# Thomas–Fermi form factor and the screened Born cross section

In the Thomas–Fermi model the electron clouds of all neutral atoms have one shape, scaled by a length $b\propto Z^{-1/3}$. Three consequences follow for the elastic scattering of fast electrons of speed $v$ and wave number $k$. The form factor is $f(q)=Z\,F(qb)$, with a single function $F$ that falls as $(qb)^{-3/2}$. The total cross section is proportional to $Z^{4/3}/v^2$. The angular distribution has a width of order $1/(kb)$.

## 1. Conventions and premises

We use SI units. The electron has mass $m$ and charge $-e$, and we abbreviate

$$\kappa=\frac{e^2}{4\pi\varepsilon_0},\qquad a_0=\frac{\hbar^2}{m\kappa},\qquad \alpha=\frac{\kappa}{\hbar c}.$$

The projectile has kinetic energy $T$, and

$$\gamma=1+\frac{T}{mc^2},\qquad \beta=\frac vc=\sqrt{1-\gamma^{-2}},\qquad \hbar k=\gamma mv .$$

Elastic scattering through the angle $\theta$ turns its wave vector from $\mathbf k$ into $\mathbf k'$ of the same length. The momentum transfer is $\hbar\mathbf q$, where

$$\mathbf q=\mathbf k'-\mathbf k,\qquad q=2k\sin\frac\theta2 . \tag{1}$$

$V(r)$ is the potential energy of an electron in the field of the atom, with its zero at infinity. The form factor $f$ is a pure number that counts electrons, and the scattering amplitude $A$ is a length.

The results hold under the following premises.

- **P1, atom.** A point nucleus of charge $Ze$ is fixed at the origin. It is surrounded by a spherical electron cloud of number density $n(r)$, and the field of both obeys Poisson's equation.
- **P2, local Fermi gas.** At each point the bound electrons form a nonrelativistic ideal Fermi gas at zero temperature in the potential $V$, without exchange or correlation. The highest occupied energy is zero at every point.
- **P3, projectile.** The fast electron is treated as a spinless particle that obeys the Klein–Gordon equation in the static potential $V$. It does not polarize or excite the atom, and it is not exchanged with the bound electrons.
- **P4, first Born approximation.** The amplitude is taken to first order in $V$. The coupling $\eta=Z\kappa/(\hbar v)=Z\alpha/\beta$ is taken to be small.
- **P5, high energy.** Where a limiting form is stated, $kb\gg1$, with $b$ the atomic length of Section 2.
- **P6, target.** For the mean free path, the atoms lie at independent random positions with mean number density $N$. Their scattered intensities add, and the projectile keeps its speed.

## 2. The scaled atom

### The Thomas–Fermi equation

A Fermi gas with two spin states and Fermi momentum $p_F$ has the density $n=p_F^3/(3\pi^2\hbar^3)$. By P2 the local Fermi momentum satisfies $p_F^2/2m+V=0$, so

$$n(r)=\frac{[-2mV(r)]^{3/2}}{3\pi^2\hbar^3}. \tag{2}$$

The electrostatic potential is $-V/e$ and the charge density of the cloud is $-en$. For $r>0$ Poisson's equation therefore reads

$$\frac1r\frac{d^2(rV)}{dr^2}=-4\pi\kappa\,n . \tag{3}$$

We write the potential as the nuclear Coulomb potential times a screening function $\chi$,

$$V(r)=-\frac{Z\kappa}{r}\,\chi(x),\qquad x=\frac rb , \tag{4}$$

and leave the length $b$ open for the moment. Close to the nucleus $V$ must approach $-Z\kappa/r$, which requires $\chi(0)=1$. With primes on $\chi$ denoting derivatives with respect to $x$, inserting (4) into (3) gives

$$n=\frac{Z}{4\pi b^3}\,\frac{\chi''}{x}. \tag{5}$$

Inserting (4) into (2) and using $m\kappa/\hbar^2=1/a_0$ gives a second expression for the same density,

$$n=\frac1{3\pi^2}\left(\frac{2Z\chi}{a_0bx}\right)^{3/2}.$$

The two agree if

$$\chi''=\left[\frac{2^{7/2}Z^{1/2}}{3\pi}\left(\frac b{a_0}\right)^{3/2}\right]\frac{\chi^{3/2}}{\sqrt x}.$$

We now choose $b$ so that the square bracket equals 1:

$$b=\zeta\,a_0Z^{-1/3},\qquad \zeta=\frac12\left(\frac{3\pi}{4}\right)^{2/3}. \tag{6}$$

The constant is $\zeta=$ 0.8853. What remains is the Thomas–Fermi equation,

$$\chi''=\frac{\chi^{3/2}}{\sqrt x},\qquad \chi(0)=1,\qquad \chi(\infty)=0 . \tag{7}$$

By the existence and uniqueness theorem for this boundary value problem it has one solution, and that solution is positive. Neither the equation nor its boundary conditions contain $Z$, so the same $\chi$ describes every atom of the model.

### Four properties of the screening function

**Monotonic decrease.** Since $\chi''>0$, the slope increases with $x$. If it reached zero at some point, $\chi$ would grow from there on and could not vanish at infinity. Hence $\chi$ decreases, and by (7) so does $\chi''$. Convexity also gives $0\le-x\chi'(x)\le2[\chi(x/2)-\chi(x)]$, so that $x\chi'\to0$ as $x\to\infty$.

**A bound on the tail.** The function $144/x^3$ solves the differential equation in (7), as substitution shows. The difference $d=\chi-144/x^3$ is negative near the origin and tends to zero at infinity. If it were positive anywhere, it would have a positive maximum, with $d''\le0$ there. But (7) gives $d''>0$ wherever $d>0$. This contradiction proves

$$\chi(x)\le\frac{144}{x^3}. \tag{8}$$

In particular, the moment $M=\int_0^\infty x\chi\,dx$ is finite.

**Behaviour at the origin.** For small $x$, equation (7) gives $\chi''\simeq x^{-1/2}$, which is integrable. The initial slope is therefore finite, and we call it $-B$. Integrating (7) over all $x$ shows that $B=\int_0^\infty\chi^{3/2}x^{-1/2}dx$. Integrating twice from the origin, and putting the result back into (7), gives

$$\chi=1-Bx+\tfrac43x^{3/2}+\dots,\qquad \chi''=x^{-1/2}-\tfrac32Bx^{1/2}+O(x). \tag{9}$$

**Neutrality.** By (5), the number of electrons in a spherical shell is $4\pi r^2n\,dr=Z\,x\chi''\,dx$. One integration by parts gives

$$\int_0^\infty x\chi''\,dx=\big[x\chi'-\chi\big]_0^\infty=1 . \tag{10}$$

The cloud thus holds $Z$ electrons: the choice of the highest occupied energy in P2 describes the neutral atom.

## 3. The form factor

### Reduction to one function

The form factor is the Fourier transform of the electron density. For a spherical density the average of the plane wave over directions is $\sin(qr)/(qr)$, so

$$f(q)=\int n\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=\int_0^\infty4\pi r^2n\,\frac{\sin qr}{qr}\,dr .$$

We insert $4\pi r^2n\,dr=Zx\chi''dx$ and define the scaled momentum transfer $s=qb$, so that $qr=sx$. Then

$$f(q)=Z\,F(qb),\qquad F(s)=\frac1s\int_0^\infty\chi''(x)\sin sx\,dx . \tag{11}$$

Two integrations by parts move the derivatives off $\chi$. In the first, the boundary term $\chi'\sin sx$ vanishes at the origin because the slope is finite, and at infinity because $\chi'\to0$. In the second, the boundary term contributes through $\chi(0)=1$:

$$\int_0^\infty\chi''\sin sx\,dx=-s\int_0^\infty\chi'\cos sx\,dx=s-s^2\int_0^\infty\chi\sin sx\,dx .$$

Dividing by $s$ gives

$$\boxed{F(s)=1-s\int_0^\infty\chi(x)\sin sx\,dx} \tag{12}$$

Because $\chi$ does not depend on $Z$, neither does $F$. This is the sense in which the form factor is universal: the curves of $f/Z$ against $qb$ coincide for all atoms of the model.

### Bounds and small momentum transfer

By (10) and (11), $F$ is the average of $\sin(sx)/(sx)$ with the positive, normalized weight $x\chi''$. It follows that $F(0)=1$ and $F\le1$.

For a lower bound, split the integral in (11) at the zeros of $\sin sx$. The pieces alternate in sign, and the first is positive. Their magnitudes decrease because $\chi''$ decreases, so their sum is positive. Together,

$$0<F(s)\le1 . \tag{13}$$

Equation (12) can also be written as

$$\frac{1-F(s)}{s^2}=\int_0^\infty x\chi\,\frac{\sin sx}{sx}\,dx\le M . \tag{14}$$

The integrand is bounded in magnitude by the integrable function $x\chi$. By dominated convergence the left side tends to $M$ as $s\to0$, so $1-F\simeq Ms^2$ at small $s$.

### Large momentum transfer

Put (7) into (11) and substitute $y=sx$:

$$F(s)=s^{-3/2}\int_0^\infty\big[\chi(y/s)\big]^{3/2}\,\frac{\sin y}{\sqrt y}\,dy .$$

The factor $\chi^{3/2}$ is monotonic in $y$ and lies between 0 and 1, so by Abel's test the integral converges uniformly in $s$. On any finite range of $y$ this factor tends to 1 as $s\to\infty$. The integral therefore tends to the Fresnel integral $\int_0^\infty y^{-1/2}\sin y\,dy=\sqrt{\pi/2}$, and $F$ falls as $s^{-3/2}$.

The next term follows from the endpoint theorem for Fourier integrals. For a function that is smooth at $x>0$ and decays with its derivatives at infinity, each power $x^{\nu-1}$ in its expansion at the origin contributes $\Gamma(\nu)\sin(\pi\nu/2)\,s^{-\nu}$ to its sine transform. The two terms of $\chi''$ in (9) have $\nu=1/2$ and $\nu=3/2$. The two sines are equal and $\Gamma(3/2)=\Gamma(1/2)/2$, so

$$F(s)=\sqrt{\frac\pi2}\;s^{-3/2}\left(1-\frac{3B}{4s}+\dots\right). \tag{15}$$

The exponent $-3/2$ thus comes from the behaviour $\chi''\simeq x^{-1/2}$, which by (5) is the divergence $n\propto r^{-3/2}$ of the model's density at the nucleus.

## 4. The Born amplitude

By P3, a projectile of total energy $E=\gamma mc^2$ obeys

$$\big[(E-V)^2-m^2c^4+\hbar^2c^2\nabla^2\big]\psi=0 .$$

With $E^2-m^2c^4=(\hbar ck)^2$ this becomes

$$(\nabla^2+k^2)\,\psi=\frac{2EV-V^2}{\hbar^2c^2}\,\psi .$$

To first order in $V$, as P4 prescribes, we drop $V^2$ and replace $\psi$ on the right by the incident wave $e^{i\mathbf k\cdot\mathbf r}$. The coefficient of $V$ is $2E/(\hbar c)^2=2\gamma m/\hbar^2$. The outgoing Green function of $\nabla^2+k^2$ is $-e^{ikR}/(4\pi R)$, with $R=|\mathbf r-\mathbf r'|$, so

$$\psi(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}-\frac{\gamma m}{2\pi\hbar^2}\int\frac{e^{ikR}}{R}\,V(r')\,e^{i\mathbf k\cdot\mathbf r'}\,d^3r' .$$

By (4) and (8) the potential falls at least as fast as $r^{-4}$. Far from the atom we may therefore set $kR\simeq kr-\mathbf k'\cdot\mathbf r'$ in the phase and $R\simeq r$ in the denominator, where $\mathbf k'$ points along $\mathbf r$. The scattered wave takes the form $A\,e^{ikr}/r$, with

$$A(q)=-\frac{\gamma m}{2\pi\hbar^2}\int V(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r . \tag{16}$$

For the potential (4), the angular integration followed by (12) gives

$$\int V e^{-i\mathbf q\cdot\mathbf r}\,d^3r=-\frac{4\pi Z\kappa b}{q}\int_0^\infty\chi\sin sx\,dx=-\frac{4\pi Z\kappa}{q^2}\,[1-F(s)] .$$

Inserting this into (16) yields

$$\boxed{A(q)=\frac{2\gamma}{a_0}\,\frac{Z-f(q)}{q^2}} \tag{17}$$

The term $Z$ comes from the nucleus and the term $-f$ from the cloud. With lengths measured in units of $a_0$ and with $\gamma\to1$, the amplitude is $2(Z-f)/q^2$.

The definitions of $k$, $\eta$ and $a_0$ give $\gamma Z/a_0=\eta k$, which turns (17) into the scaled form

$$A=2\eta kb^2\,\frac{1-F(s)}{s^2}. \tag{18}$$

The incident and scattered waves have the same speed, so the differential cross section is $|A|^2$. Using (1),

$$\frac{d\sigma}{d\Omega}=\frac{\eta^2}{4k^2\sin^4(\theta/2)}\,[1-F(qb)]^2 . \tag{19}$$

The first factor is the Rutherford cross section of the bare nucleus, obtained by setting $F=0$. By (13), screening lowers the cross section at every angle. For $s\gg1$, equation (15) shows that the screening factor approaches 1 as $1-\sqrt{2\pi}\,s^{-3/2}$. For $s\to0$, equation (14) shows that it cancels the Rutherford divergence and leaves the finite forward amplitude $A(0)=2\gamma Zb^2M/a_0$, proportional to $Z^{1/3}$.

## 5. The total elastic cross section

From (1), $q^2=2k^2(1-\cos\theta)$, so $q\,dq=k^2\sin\theta\,d\theta$. The element of solid angle is then

$$d\Omega=2\pi\sin\theta\,d\theta=\frac{2\pi\,s\,ds}{(kb)^2},$$

and $s$ runs from 0 to $2kb$ as $\theta$ runs from 0 to $\pi$. Integrating the square of (18) gives

$$\sigma=8\pi\eta^2b^2\,J(2kb),\qquad J(S)=\int_0^S\frac{[1-F(s)]^2}{s^3}\,ds . \tag{20}$$

The integrand is at most $M^2s$ by (14), and at most $s^{-3}$ by (13). The first bound makes the integral converge at the origin and the second at infinity. Hence $J_\infty=J(\infty)$ is a finite number, independent of $Z$ and of the energy. Integrating the two bounds gives

$$J(S)\le\frac{M^2S^2}{2},\qquad 0\le J_\infty-J(S)\le\frac1{2S^2}. \tag{21}$$

Under P5 we replace $J(2kb)$ by $J_\infty$ and call the result $\sigma_\infty$. From (6) and $\kappa a_0=\hbar^2/m$ we have $\eta b=\zeta Z^{2/3}\hbar/(mv)$. Therefore

$$\boxed{\sigma_\infty=C\,Z^{4/3}\left(\frac{\hbar}{mv}\right)^2,\qquad C=8\pi\zeta^2J_\infty} \tag{22}$$

The power $Z^{4/3}$ is the product of $Z^2$ from the squared nuclear charge and $Z^{-2/3}$ from the area $b^2$. The factor $\gamma^2$ in the squared amplitude has cancelled against the $\gamma^2$ in $k^2$. The energy enters (22) through the speed $v$, and $m$ is the rest mass.

The second inequality of (21), taken at $S=2kb$, bounds the error made in extending the integral to infinity:

$$0\le1-\frac{\sigma}{\sigma_\infty}\le\frac{1}{8J_\infty(kb)^2}. \tag{23}$$

## 6. The screening angle

We define a scaled cutoff $s_0$ by asking that the Rutherford law, with all scattering below $s_0$ removed, give the same high-energy cross section as the screened atom. Setting $F=0$ in the integrand of (20), this condition reads

$$\int_{s_0}^\infty\frac{ds}{s^3}=\frac1{2s_0^2}=J_\infty .$$

At fixed $s$ and large $kb$, equation (1) reduces to $\theta=s/(kb)$. We accordingly define the screening angle as

$$\boxed{\theta_0=\frac{s_0}{kb}=\frac{s_0}{\zeta}\,\frac{Z^{1/3}}{ka_0},\qquad s_0=\frac1{\sqrt{2J_\infty}}} \tag{24}$$

In terms of this angle the cross section is $\sigma_\infty=4\pi\eta^2/(k\theta_0)^2$, and the bound in (23) equals $\theta_0^2/4$.

The angle $\theta_0$ also sets the width of the distribution. In the limit of large $kb$, the fraction of collisions with a deflection below $p\,\theta_0$, for any fixed $p>0$, is $J(ps_0)/J_\infty$. By (21) this fraction is at most $M^2s_0^4p^2$, which vanishes for small $p$. The fraction with a larger deflection is at most $1/p^2$, which vanishes for large $p$. Neither bound contains $Z$ or the energy, so the deflections are concentrated at angles of order $1/(kb)$.

## 7. Values of the constants

Equation (7) is the Euler–Lagrange equation of the functional

$$I[\chi]=\int_0^\infty\left(\frac12\chi'^2+\frac25\,\frac{|\chi|^{5/2}}{\sqrt x}\right)dx$$

with the same boundary conditions. The integrand is convex in $\chi$ and $\chi'$, so the solution minimizes $I$. We carry out the minimization among sums of 13 exponentials,

$$\chi(x)=\sum_{j=0}^{12}w_j\,e^{-\mu_jx},\qquad \mu_j=2^{\,j-5},\qquad \sum_jw_j=1 ,$$

where the constraint enforces $\chi(0)=1$.

The first term of $I$ is then $\frac12\sum_{ij}w_iw_j\mu_i\mu_j/(\mu_i+\mu_j)$. The second is summed by the trapezoidal rule in $\ln x$ on the points $x_l=\exp(2l/5-11)$, with $l=0,\dots,44$. We find the weights $w_j$ by one Newton step from the starting function $[1+(x^3/144)^{4/15}]^{-15/4}$, followed by three further steps with the same Hessian. The numbers below belong to this representation of $\chi$.

Each exponential has the sine transform $s/(s^2+\mu_j^2)$, so (12) and (20) give

$$F(s)=1-\sum_j\frac{w_js^2}{s^2+\mu_j^2},\qquad J_\infty=\sum_{i,j}w_iw_j\,\frac{\ln(\mu_i/\mu_j)}{\mu_i^2-\mu_j^2}. \tag{25}$$

For $i=j$ the last fraction stands for its limit $1/(2\mu_i^2)$. The constants are:

| Constant | Meaning | Value |
|---|---|---|
| $B$ | magnitude of the initial slope of $\chi$ | 1.588 |
| $J_\infty$ | integral in (20), taken to infinity | 1.29 |
| $C$ | coefficient of the cross section (22) | 25.4 |
| $s_0$ | coefficient of the screening angle (24) | 0.622 |

The next table gives the form factor, the screening factor of (19), and the fraction of $\sigma_\infty$ that comes from scaled momentum transfers below $s$.

| $s$ | $F(s)$ | $[1-F(s)]^2$ | $J(s)/J_\infty$ |
|---|---|---|---|
| 1/10 | 0.953 | 0.002 | 0.130 |
| 1/2 | 0.666 | 0.112 | 0.607 |
| 1 | 0.447 | 0.306 | 0.814 |
| 2 | 0.248 | 0.566 | 0.931 |
| 5 | 0.088 | 0.832 | 0.986 |
| 10 | 0.035 | 0.931 | 0.996 |

The fraction of collisions with a deflection below $\theta_0$ is $J(s_0)/J_\infty=$ 0.68.

Three checks connect this representation with the results derived above.

- By (7) and (10), the integral $\int_0^\infty\chi^{3/2}\sqrt x\,dx$ must equal 1. The computed value is 1.000.
- Equation (11), with $\chi''$ replaced by $\chi^{3/2}/\sqrt x$, gives $F(1)=$ 0.447. Equation (25) gives 0.447.
- The two terms of the expansion (15) give $F(20)=$ 0.0132. Equation (25) gives 0.0132.

## 8. Illustration: elastic mean free path of 100 keV electrons in silicon

By P6, a layer of thickness $dz$ holds $N\,dz$ atoms per unit area and scatters the projectile with probability $N\sigma\,dz$. The probability $P(z)$ of reaching the depth $z$ without an elastic collision obeys $dP/dz=-N\sigma P$, so $P=e^{-N\sigma z}$. The mean distance to the first collision is

$$\Lambda=\int_0^\infty z\,N\sigma\,e^{-N\sigma z}\,dz=\frac1{N\sigma}. \tag{26}$$

We model silicon as a random assembly of Thomas–Fermi atoms with $Z=$ 14, at an assumed number density $N=$ 5 × 10²² cm⁻³. The results are those of this model target. For $T=$ 100 keV, the definitions of Section 1 and equation (6) give:

| Quantity | Value |
|---|---|
| Lorentz factor $\gamma$ | 1.196 |
| speed $\beta=v/c$ | 0.548 |
| wave number $k$ | 1700 nm⁻¹ |
| atomic length $b$ | 0.0194 nm |
| coupling $\eta$ of P4 | 0.186 |
| parameter $kb$ of P5 | 33.0 |

The angular scale is $1/(kb)=$ 0.0303 rad, and (24) gives the screening angle $\theta_0=$ 0.0189 rad.

The differential cross section $d\sigma/d\Omega$ of (19), with $F$ from (25), is plotted against $\theta$ for $Z=$ 14 and $T=$ 100 keV, together with the Rutherford cross section of the bare nucleus. Well above $1/(kb)$ the two curves merge and fall nearly as $\theta^{-4}$. At $\theta_0$ screening has lowered the cross section to 0.16 of the Rutherford value, and at smaller angles it levels off toward its finite forward value while the Rutherford curve diverges.

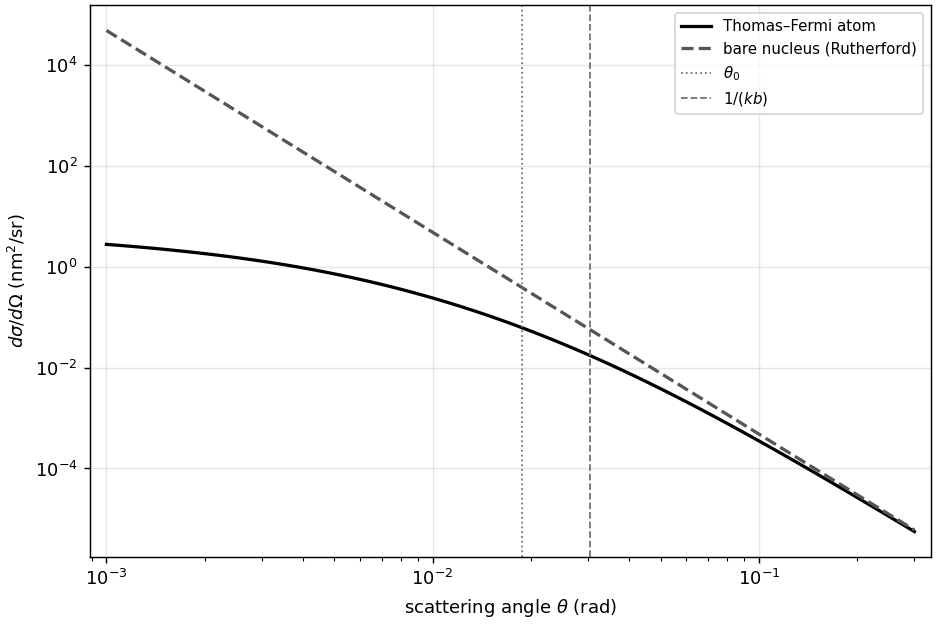

Equation (22) gives the total elastic cross section $\sigma_\infty=$ 4.26 × 10⁻¹⁸ cm². By (23), it differs from the Born cross section (20) with the finite upper limit by a fraction of at most 8.9 × 10⁻⁵.

With this cross section, (26) gives the elastic mean free path of the model target, $\Lambda=$ **46.9 nm**.